# Pressure order from a single-pressure run

The pressure order of oxide growth is normally found by comparing runs at several pressures. The slope of growth rate against thickness needs only one run. Once the order of the interface reaction is known, the slope gives the pressure order, as the curves below show. They come from a model with rough inputs for dry oxidation of silicon near 1273 K: O$_2$ dissolves in proportion to pressure $p$, diffuses through the oxide, and reacts at the interface at a rate proportional to the square root of its concentration there.

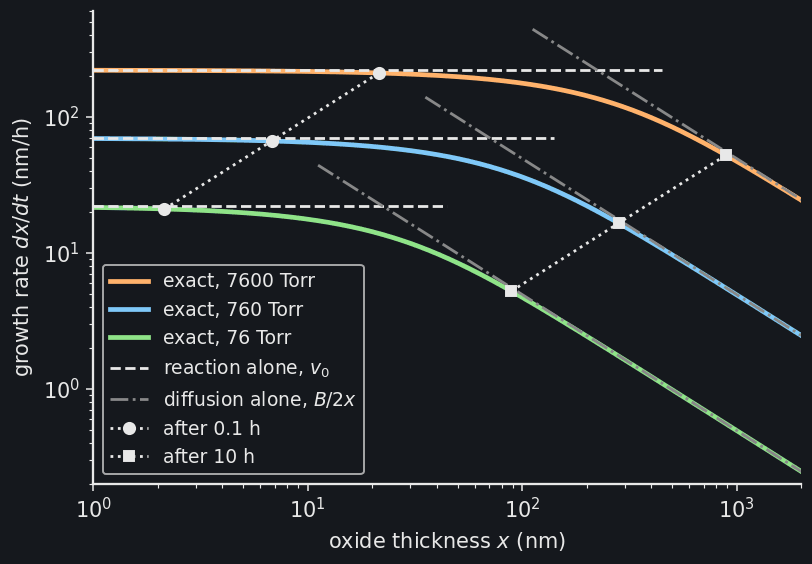

## Reading the shift

**1. What does pressure do to the points reached after equal times?**

Follow either dotted line: it climbs one decade for each decade it moves right. Thickness and rate therefore grow by the same factor, $\sqrt{10}$ per tenfold pressure. The corner where the dashed and dash-dotted lines cross moves in the same way. Each solid curve is thus a copy of its neighbour, slid along the dotted direction.

**2. Why, then, are the curves further apart vertically at the right edge than at the left?**

Let $v=dx/dt$, and define the slope $m=\partial\ln v/\partial\ln x$ at fixed pressure and the order $q=\partial\ln v/\partial\ln p$ at fixed thickness. The upward shift contributes $\tfrac12$ to $q$. The rightward shift contributes $-m/2$, because it brings a higher part of a falling curve to the same $x$. Hence

$$q=\frac{1-m}{2}.$$

A flat curve gives $q=\tfrac12$; a slope of $-1$ gives $q=1$.

## Using the slope

**3. Can the blue curve alone predict the gap between green and orange at 100 nm?**

Between 50 and 200 nm, blue falls from about 49 to 22 nm/h, so

$$m\approx\frac{\ln(22/49)}{\ln 4}\approx-0.58,\qquad q\approx0.79.$$

Taking this order as the average over the two decades of pressure predicts a ratio of $100^{0.79}\approx38$. Read green at 100 nm, multiply by 38, and compare with orange: the agreement is within reading error.

**4. If the reaction order $n$ is unknown, at what thickness should runs at two pressures be compared to find it?**

For an interface rate proportional to concentration to the power $n$, the upward shift scales as $p^n$ and the rightward shift as $p^{1-n}$. The relation becomes

$$q=n-(1-n)m.$$

One run supplies $m$; the second pressure supplies $q$, and together they fix $n$. At $m=-1$, however, every $n$ gives $q=1$, so thick films cannot distinguish them. At $m=-0.58$, half order gives 0.79 and first order gives 1. The contrast is greatest where the curves are flat, and there $q$ is simply $n$.

Real dry oxidation has an additional fast regime over roughly the first 20 to 30 nm, absent from this model. It would obscure much of green's flat part, whereas orange stays nearly flat beyond it. If the fast regime does not thicken with pressure, two high-pressure runs, compared just beyond it, offer the clearer test.